NEIGHBOUR-FIELD OVEREXPOSURE AND THE REFLECTIVITY LIMIT OF THE BLACK BORDER

1. Statement

The black border is the weakly reflecting frame around the image field of an EUV mask. When fields abut on the wafer, the light that the border reflects during one exposure falls on the rims of the adjoining fields.

Let Rb be the reflectivity of the border, R₀ that of the clear mask, and r = Rb/R₀. The dose E is the energy per area that a large clear area of the mask delivers to the wafer. Its working value is E₀. The dose to clear, Ec, is the smallest dose that removes the resist under such an area, and t = Ec/E₀ is the relative threshold. The linewidth, or critical dimension, is w, and its dose sensitivity is s = −dw/d(ln E), which is positive for the lines considered here. Under the premises of section 2 the following hold.

(a) A point reached by the borders of n neighbouring fields receives the extra dose n r E₀. In a full array of fields n is one along an edge and three at a corner, so the added dose relative to the clear dose is Rb/R₀ along an edge and three times that at a corner.

(b) For n r < t, a line at such a point prints as it would in an isolated field at the dose E₀/(1 − n r/t). If that dose lies within the range of P5, its width changes by

Δwₙ = s ln(1 − n r/t) ≈ −n s r/t,   (1)

where the last form is of first order in n r/t.

(c) The change of width stays below a tolerance δ throughout the field if and only if

Rb/R₀ < rmax = (t/3)[1 − exp(−δ/s)] ≈ (t/3)(δ/s),   (2)

where the last form is of first order in δ/s.

(d) Linewidths measured at different doses and different n determine the ratio ρ = r/t, but not r and t separately. A reading of the dose to clear separates them.

2. Premises

P1. The fields are equal rectangles that tile the wafer in rows and columns without gaps. Each exposure illuminates its field enlarged on all four sides by a strip of width a, measured on the wafer. The strip is the image of the border, and a is less than half the shorter side of the field.

P2. Adjoining fields receive the same dose. The border is illuminated like the clear mask and returns uniform light over the strip. Both reflectivities refer to the same spectrum and the same collected angles. A neighbour sends no other light into the field.

P3. Each line is a dark feature with the image I(x), normalised to 1 under a large clear area. The image includes any blur of the resist, is independent of dose and is the same throughout the field. It is symmetric about x = 0 and rises monotonically on both flanks. Each line lies within a region of constant n.

P4. The resist responds to the sum of the doses of all exposures. It is removed where that sum reaches Ec and remains elsewhere.

P5. Over the range of doses used, the width in an isolated field is linear in u = ln(E/E₀):

w = w₀ − s u.   (3)

P6. The readings have independent errors of zero mean. All width readings have the same standard error σ, which includes rounding. The set doses are free of error. Errors are propagated to first order, and ± denotes one standard error.

3. Data and problem

The following readings are made for the exercise. They describe a model mask and a model resist with lines of nominal width 16 nm at the working dose E₀ = 40 mJ/cm². All widths are read at the same site, in a corner of the field, with σ = 0.03 nm.

The dose series consists of five isolated fields, for which n = 0. Its doses are Eᵢ and its widths Wᵢ.

i    Eᵢ (mJ/cm²)    Wᵢ (nm)
1    36             17.07
2    38             16.48
3    40             16.03
4    42             15.49
5    44             15.06

The overlap series consists of three fields at the dose E₀, with one, two or all three of the neighbours at that corner also exposed. Its widths are wₙ. The case n = 1 reproduces the dose at an edge.

n    wₙ (nm)
1    15.85
2    15.63
3    15.48

The dose to clear, read on a large clear area in an isolated field, is Ec = 14.1 mJ/cm², with the standard error σc = 0.3 mJ/cm². The reflectivity of the clear mask is read as R₀ = 0.62, with the standard error σR = 0.01.

The problem is to infer s, t and the reflectivity of the border, each with its standard error, and to decide whether the border meets the tolerance δ = 0.2 nm.

4. Solution

Let uᵢ = ln(Eᵢ/E₀), let ⟨ ⟩ denote the mean over the five fields of the dose series, and put U = Σ(uᵢ − ⟨u⟩)². The dose series gives

s = −Σ(uᵢ − ⟨u⟩)Wᵢ/U,   w₀ = ⟨W⟩ + s⟨u⟩.   (4)

Each width of the overlap series is converted to an equivalent logarithmic dose step εₙ and then to a number yₙ:

εₙ = (w₀ − wₙ)/s,   yₙ = 1 − exp(−εₙ).   (5)

With sums over the three values of n in the overlap series, and K = Σn² = 14, the remaining parameters are

ρ = Σ n yₙ/K,   r = t ρ,   Rb = r R₀.   (6)

The data yield these values.

Width at the working dose: w₀ = 16.001 ± 0.013 nm
Dose sensitivity: s = 9.99 ± 0.19 nm
Relative threshold: t = 0.3525 ± 0.0075
Border dose relative to the threshold: ρ = 0.0172 ± 0.0010
Reflectivity ratio: r = 0.605 ± 0.038 %
Border reflectivity: Rb = 0.375 ± 0.024 %
Limit on the ratio: rmax = 0.233 ± 0.007 %

The ratio r exceeds its limit by the factor

M = r/rmax = 2.60 ± 0.14.

This lies 11 standard errors above 1, so the border fails the tolerance. By (1) the lines narrow by 0.173 nm at an edge, which is within the tolerance, and by 0.528 nm at a corner, which is outside it. To meet the tolerance with the same clear mask, Rb must be below 0.144 %.

The lines narrow almost in proportion to r, and the corner reaches the tolerance first, at rmax = 0.233 %. The curves show the narrowing from (1) for n = 1, 2 and 3, with s = 9.99 nm and t = 0.3525 held fixed. The points are the differences w₀ − wₙ of the overlap series, placed at the inferred r = 0.605 %, where only the case n = 1 remains below δ = 0.2 nm.

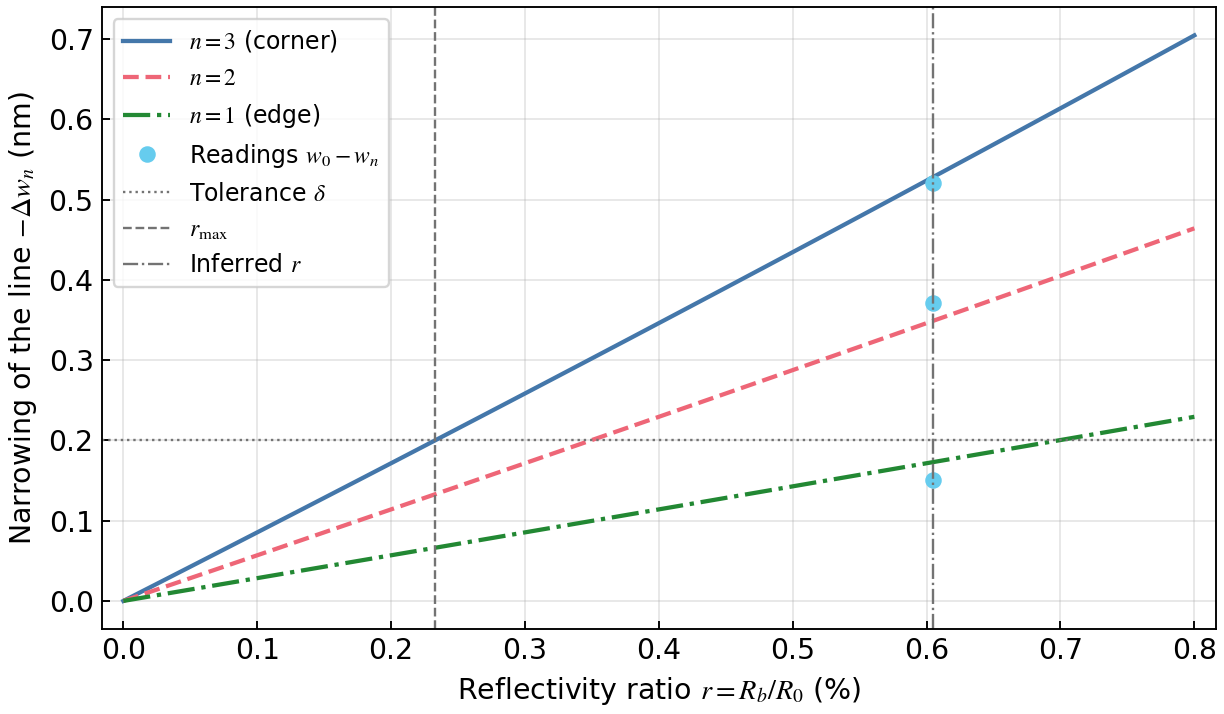

5. Proof of the statement

Count of the overlaps. By P1 the illuminated area of a field is the product of an interval in one wafer coordinate and an interval in the other. Each interval extends by a beyond both sides of its field. A coordinate within a of a field boundary therefore lies in two intervals, and any other coordinate lies in one. It cannot lie in three, because a is less than half the side of the field.

If the counts for the two coordinates are m₁ and m₂, the point is covered by m₁m₂ exposures. One of these is its own field, so n = m₁m₂ − 1. This is zero in the interior, one along an edge and three in a corner square of side a. Leaving out one of the three neighbours at a corner gives n = 2. By P2 the dose is proportional to the reflectivity of the mask area from which the light comes, so each border delivers E₀Rb/R₀ = r E₀. This proves (a).

Equivalent dose. By P3 and P4 the edges of the line lie where

E[I(w/2) + n r] = Ec.   (7)

At the working dose this reads I(w/2) = t − n r. An isolated field exposed at a dose E′ has I(w/2) = Ec/E′ = t E₀/E′. The flank is monotonic, so the two widths agree when the right-hand sides agree, that is, when E′ = E₀/(1 − n r/t). The border light is thus equivalent to the logarithmic dose step

εₙ = ln(E′/E₀) = −ln(1 − nρ).   (8)

This step uses neither P5 nor a particular shape of the flank. If E′ lies within the range of P5, inserting u = εₙ in (3) gives Δwₙ = −s εₙ, which is (1). The series −ln(1 − nρ) = nρ + (nρ)²/2 + … gives the first-order form and completes the proof of (b). Each term beyond the first grows faster than n, so the corner shift is more than three times the edge shift. For the fitted ρ the ratio is 3.05.

Origin of the factor t. Let g be the slope dI/dx at the edge x = w₀/2. Write (7) as I(w/2) = Ec/E − n r and differentiate at E = E₀ and n r = 0:

(g/2) dw = −t d(ln E) − d(n r).

It follows that

s = 2t/g,   ∂w/∂(n r) = −2/g = −s/t.   (9)

A change of dose multiplies the light already present at the edge, which is the fraction t of the clear dose. The border adds a fraction of the whole clear dose. A given relative amount of border light therefore moves the edge 1/t times as far as the same relative change of dose, here 2.84 times as far.

Equation (9) also gives the normalised logarithmic slope of the image, w₀g/t = 2w₀/s = 3.20. Eliminating u between (3) and I(w/2) = t exp(−u) shows that P5 describes the flank I(x) = t exp[(2|x| − w₀)/s] over the range of widths used.

The limit. The width falls monotonically with dose, and εₙ rises with n, so the corner has the largest shift. By (3) the shift reaches δ at u = δ/s. The tolerance is therefore met if and only if ε₃ < δ/s. By (8) this means 1 − 3r/t > exp(−δ/s), which rearranges to (2). If 3r ≥ t, the border light alone clears the resist at the corner, and both the tolerance and (2) are violated. This proves (c), with P5 required over the interval 0 ≤ u ≤ δ/s.

Since 1 − exp(−z) < z for z > 0, the first-order form of (2) lies above rmax. For the data it is 0.2351 %, against rmax = 0.2328 %. Omitting the factor t from (2) would raise the limit to 0.660 %. The inferred r lies below that number, although the corner lines are out of tolerance.

What widths determine. Multiply the image near the line, the threshold Ec and the ratio r by one common factor λ. Equation (7) is unchanged for every E and every n, and so is every width. Since the image is not known beforehand, widths cannot distinguish the pair (t, r) from the pair (λt, λr). They do determine the invariant ρ, through (3) and (8). Under a large clear area I = 1 by normalisation, so the dose to clear fixes Ec and hence t. This proves (d).

If P2 is relaxed so that each neighbour sends a further uniform dose r′E₀ over its strip, r is replaced by r + r′ in (7). The value inferred from (6) is then an estimate of r + r′, which is an upper bound on Rb/R₀ because r′ ≥ 0.

6. Derivation of the estimates

Write (3) as w = w̃ − s(u − ⟨u⟩), with w̃ = w₀ − s⟨u⟩. The sum of squared residuals of the dose series is Σ[Wᵢ − w̃ + s(uᵢ − ⟨u⟩)]². Because Σ(uᵢ − ⟨u⟩) = 0, its derivatives with respect to w̃ and s vanish at w̃ = ⟨W⟩ and at the value of s in (4). The data have

⟨u⟩ = −0.00251,   U = 0.0252,   ⟨W⟩ = 16.026 nm.

The sum of squared residuals divided by σ² is χ² = 3.2, for three degrees of freedom.

By (b), a width of the overlap series satisfies wₙ = w₀ − s εₙ, which is the first part of (5). By (8), the quantity yₙ = 1 − exp(−εₙ) equals nρ for error-free data. Minimising Σ(yₙ − nρ)² with respect to ρ gives (6). The intermediate values are listed with the residual of each width against the fitted value w₀ + s ln(1 − nρ).

n    εₙ        yₙ        yₙ/n      residual (nm)
1    0.0151    0.0150    0.0150    0.022
2    0.0371    0.0364    0.0182    -0.022
3    0.0521    0.0508    0.0169    0.007

Each residual is smaller in magnitude than σ, so a single value of ρ accounts for all three widths. The largest step ε₃ and the step δ/s = 0.0200 both lie below u₅ = 0.0953. Neither the inversion nor the limit thus uses (3) outside the range of the dose series.

7. Propagation of the errors

Calibration. The mean ⟨W⟩ and the slope s are linear in the Wᵢ, with the coefficients 1/5 and −(uᵢ − ⟨u⟩)/U. Their variances are therefore σ²/5 and σ²/U. Their covariance is proportional to Σ(uᵢ − ⟨u⟩) and vanishes. With (4),

σ(s) = σ/√U,   σ(w₀) = σ √(1/5 + ⟨u⟩²/U).   (10)

The quantities ⟨W⟩, s, w₁, w₂, w₃, Ec and R₀ have mutually uncorrelated errors, and every result is expanded in them.

The ratio ρ. Equations (4) and (5) give εₙ = ⟨u⟩ + (⟨W⟩ − wₙ)/s, so that

dεₙ = [d⟨W⟩ − dwₙ − (εₙ − ⟨u⟩) ds]/s.   (11)

Put qₙ = exp(−εₙ), so that dyₙ = qₙ dεₙ, and define

A = Σ n² qₙ²,   B = Σ n qₙ,   C = Σ n qₙ(εₙ − ⟨u⟩).

Then (6) gives

dρ = [B d⟨W⟩ − Σ n qₙ dwₙ − C ds]/(K s).   (12)

The errors of ⟨W⟩ and s are common to the three εₙ, so their coefficients are summed before squaring. The errors of the wₙ are independent, so their coefficients are squared before summing. The variance is

σ(ρ)² = [σ/(K s)]² (A + B²/5 + C²/U).   (13)

For the data A = 12.8, B = 5.76 and C = 0.249.

The reflectivity. The threshold has σ(t) = σc/E₀ and is independent of the widths. The products in (6) therefore have

[σ(r)/r]² = [σ(ρ)/ρ]² + (σc/Ec)²,
[σ(Rb)/Rb]² = [σ(r)/r]² + (σR/R₀)².   (14)

The contributions to the relative error of Rb, which add in quadrature, are these.

Widths of the overlap series, term A: 4.5 %
Mean of the dose series, term B²/5: 3.2 %
Slope of the dose series, term C²/U: 2.0 %
Dose to clear: 2.1 %
Reflectivity of the clear mask: 1.6 %

The first three give 5.8 % for ρ, the first four give 6.2 % for r, and all five give 6.4 % for Rb. The widths of the overlap series make the largest contribution. A calibration factor common to all doses, Ec included, contributes nothing, because uᵢ and t are ratios of doses.

The limit and the decision. Put z = δ/s and κ = z/(exp z − 1). Since dz = −z ds/s, the logarithmic differential of (2) is

d(ln rmax) = dEc/Ec − κ ds/s,

and therefore

[σ(rmax)/rmax]² = (σc/Ec)² + [κ σ(s)/s]².   (15)

Here κ = 0.990, and the relative error of rmax is 2.8 %.

The errors of r and rmax are correlated, since both contain Ec and s. In their ratio

M = 3ρ/[1 − exp(−z)]

the threshold cancels. The decision for or against the border thus needs neither the dose to clear nor R₀. Its differential is d(ln M) = dρ/ρ + κ ds/s. Inserting (12) replaces C by C − Kρκ, so that

[σ(M)/M]² = [σ/(K s ρ)]² [A + B²/5 + (C − Kρκ)²/U].   (16)

The coefficient of the slope error drops from C = 0.249 to C − Kρκ = 0.0115, because ρ and 1 − exp(−z) are both proportional to 1/s at first order. The relative error of M is 5.5 %. Treating r and rmax as independent would give the larger value 6.8 %.

Resolution for a dark border. As r tends to zero, εₙ tends to 0 and qₙ to 1. Then A = K, B = Σn and C = −B⟨u⟩. The contribution of Ec to σ(r) is proportional to ρ and vanishes. Equations (13) and (14) leave

σ(r) = [t σ/(K s)] √[K + (Σn)²(1/5 + ⟨u⟩²/U)].   (17)

With the present dose series this is a standard error in r of 0.035 percentage points. A border at the limit rmax differs from one of zero reflectivity by 6.7 times this error. The error is proportional to σ, so halving the error of the width readings doubles that number.

8. Sensitivity to curvature of the calibration

Let P5 be replaced by w = w₀ − s u + k u². To first order in k, the estimate (6) is then too large by Λk, where

Λ = −Σ n qₙ p(εₙ)/(K s),   (18)

p(u) = u² − ⟨u²⟩ − γ(u − ⟨u⟩),   γ = Σ(uᵢ − ⟨u⟩)uᵢ²/U.

To prove this, note that the equivalence (8) holds for any shape of the flank. The new term therefore adds k uᵢ² to Wᵢ and k εₙ² to wₙ. By (4) it adds k⟨u²⟩ to ⟨W⟩ and −kγ to the fitted s. Inserting these three changes in (11) gives

dεₙ = k[⟨u²⟩ − εₙ² + γ(εₙ − ⟨u⟩)]/s = −k p(εₙ)/s.

Multiplying by n qₙ/K and summing over n gives (18).

The dose series itself measures k. By construction Σp(uᵢ) = 0 and Σ(uᵢ − ⟨u⟩)p(uᵢ) = 0, so p is orthogonal to both terms of the straight-line fit. With P = Σp(uᵢ)², least squares gives

k = Σp(uᵢ)Wᵢ/P,   σ(k) = σ/√P.

The same orthogonality makes the error of k uncorrelated with those of ⟨W⟩ and s. The corrected ratio t(ρ − Λk) therefore has, to first order, the variance σ(r)² + [tΛσ(k)]².

The data give k = 1.6 ± 3.2 nm, which is within one standard error of zero, and Λ = 1.13 × 10⁻⁴ nm⁻¹. With the curvature left free, the reflectivity ratio is Rb/R₀ = 0.598 ± 0.040 %. It differs from the value 0.605 % obtained under P5 by less than the standard error of that value.